\section*{Half-order LEED intensity from Au(110): what if the detector window is not wide?}

Let $t=(T-T_c)/T_c$, and let $k$ be the distance from the centre of a half-order beam. Near $T_c$ the structure factor scales as $S(k,t)=\xi^{\gamma/\nu}X(k\xi)$. If the window radius $k_I$ satisfies $k_I\xi\gg1$, the integrated intensity is energy-like:
\begin{equation}
I=A_0\mp A_1|t|^{1-\alpha}+A_2t ,
\end{equation}
with the upper sign for $T>T_c$, here and below. We now drop the condition $k_I\xi\gg1$.

\subsection*{Model}
We assume that the doubled surface period of Au(110) orders as a two-dimensional Ising system, with $\alpha=0$, $\nu=1$ and $\gamma/\nu=7/4$. The $t$-dependent terms in (1) then become $A_1t\ln|t|+A_2t$. Scattering is kinematic, correlations are isotropic, $1/k_I$ is much larger than the lattice spacings, and no coverage constraint acts. The length $\xi=\xi_0/|t|$ is defined by the decay $e^{-r/\xi}$ above $T_c$ and $e^{-2r/\xi}$ of the connected part below, apart from powers of $r$.

\subsection*{Where the assumption enters}
Take a Gaussian window, and let $S$ include the Bragg spike below $T_c$. Fourier transformation gives
\begin{equation}
I=\int\!\frac{d^2k}{(2\pi)^2}\,S\,e^{-k^2/2k_I^2}
=\frac{k_I^2}{2\pi}\int\! d^2r\,G(r)\,e^{-k_I^2r^2/2}.
\end{equation}
The window thus selects pairs with $r\sim1/k_I$. With $x=r/\xi$, the Ising scaling function of Wu, McCoy, Tracy and Barouch has the short-distance form
\begin{equation}
G\propto r^{-1/4}\Big[1\pm\frac{x\Omega}{2}+\frac{x^2}{16}\pm\frac{x^3\Omega}{32}+\dots\Big],\quad
\Omega=\ln\frac{x}{8}+\gamma_E .
\end{equation}
Since $x\sim1/(k_I\xi)$, the condition $k_I\xi\gg1$ is what permits stopping after $x\Omega$.

\subsection*{The first correction}
Set $u=k_Ir$ and $Y=k_I\xi$, so that $x=u/Y$. Dividing (2) by its value $I_c$ at $T_c$ averages the bracket in (3) with weight $u^{3/4}e^{-u^2/2}$. The quadratic term needs
\begin{equation}
\langle u^2\rangle=\frac{2\,\Gamma(15/8)}{\Gamma(7/8)}=\frac74 ,
\end{equation}
and therefore
\begin{equation}
\frac{I}{I_c}=1\mp L(Y)+\frac{7}{64\,Y^2}+\dots,
\end{equation}
\begin{equation}
L=\frac{\Gamma(11/8)}{\sqrt2\,\Gamma(7/8)\,Y}\Big[\ln 8Y-\gamma_E-\frac{\ln2}{2}-\frac{\psi(11/8)}{2}\Big],
\end{equation}
where $\psi$ is the digamma function. Because $1/Y\propto|t|$, the term $\mp L$ reproduces $t\ln|t|$ and $t$. The correction is proportional to $t^2$ and has the same sign on both sides of $T_c$.

\subsection*{Size for the half-order beams}
We assume $k_I=0.05$~\AA$^{-1}$ and $\xi_0=5$~\AA. The results belong to this model.

\begin{center}
\begin{tabular}{cccc}
$|t|$ & $k_I\xi$ & $L$ (\%) & $7/(64Y^2)$ (\%)\\ \hline
0.01 & 25.0 & 10.2 & 0.0175\\
0.02 & 12.5 & 17.2 & 0.0700\\
0.05 & 5.00 & 32.4 & 0.438
\end{tabular}
\end{center}

In the last row the correction is 1.4\% of the energy-like change. The next term, from $x^3\Omega/32$, has magnitude 0.19\% of $I_c$ there, which is smaller than the correction.

Averaging intensities at $+t$ and $-t$ cancels $L$ and the $x^3\Omega$ term, leaving $7/(64Y^2)$ as the leading deviation from $I_c$. To hold this leading correction below 0.1\% of $I_c$, choose $k_I\xi>10.5$. Halving $k_I$ at fixed $t$ makes it four times larger.

Choosing $k_I\xi$ for a given tolerance amounts to finding where the correction $7/(64Y^2)$ crosses the tolerance line, here with the magnitudes of the three terms plotted against $k_I\xi$, the only parameter on which they depend. The correction drops below 0.1\% of $I_c$ at $k_I\xi=10.5$, where $L$, which the averaging cancels, is still 20\%. The $x^3\Omega$ term lies below the correction over the whole range shown and falls faster.

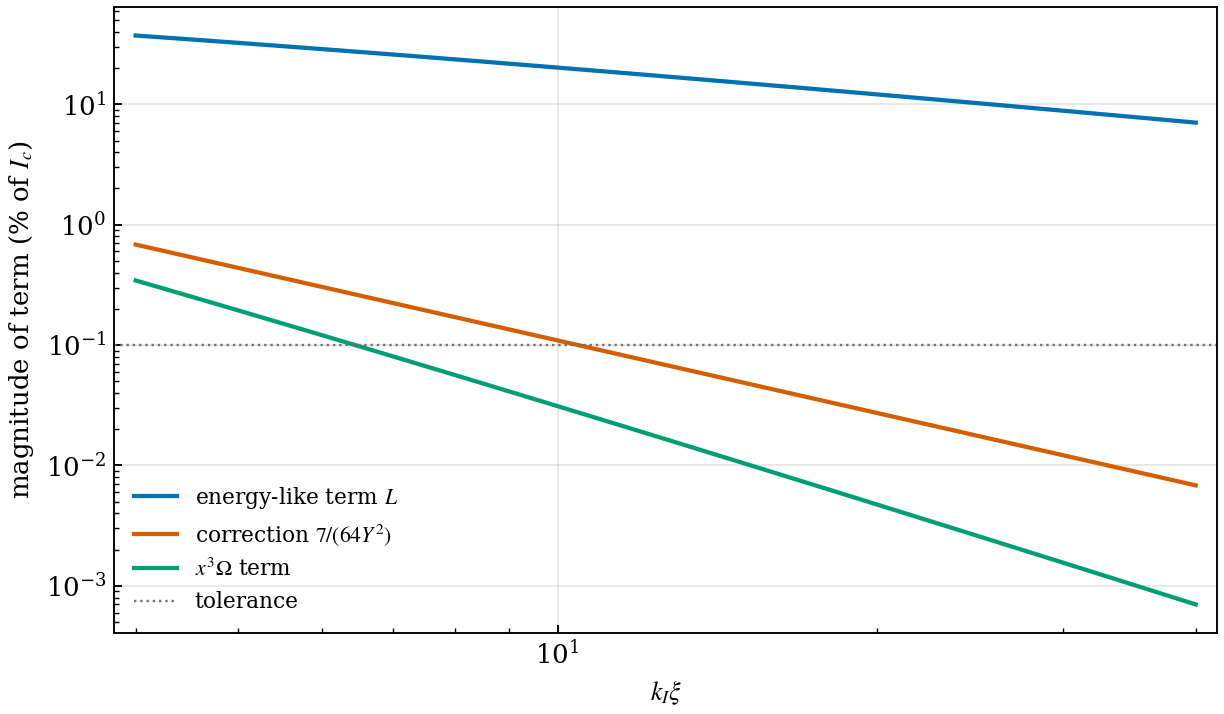

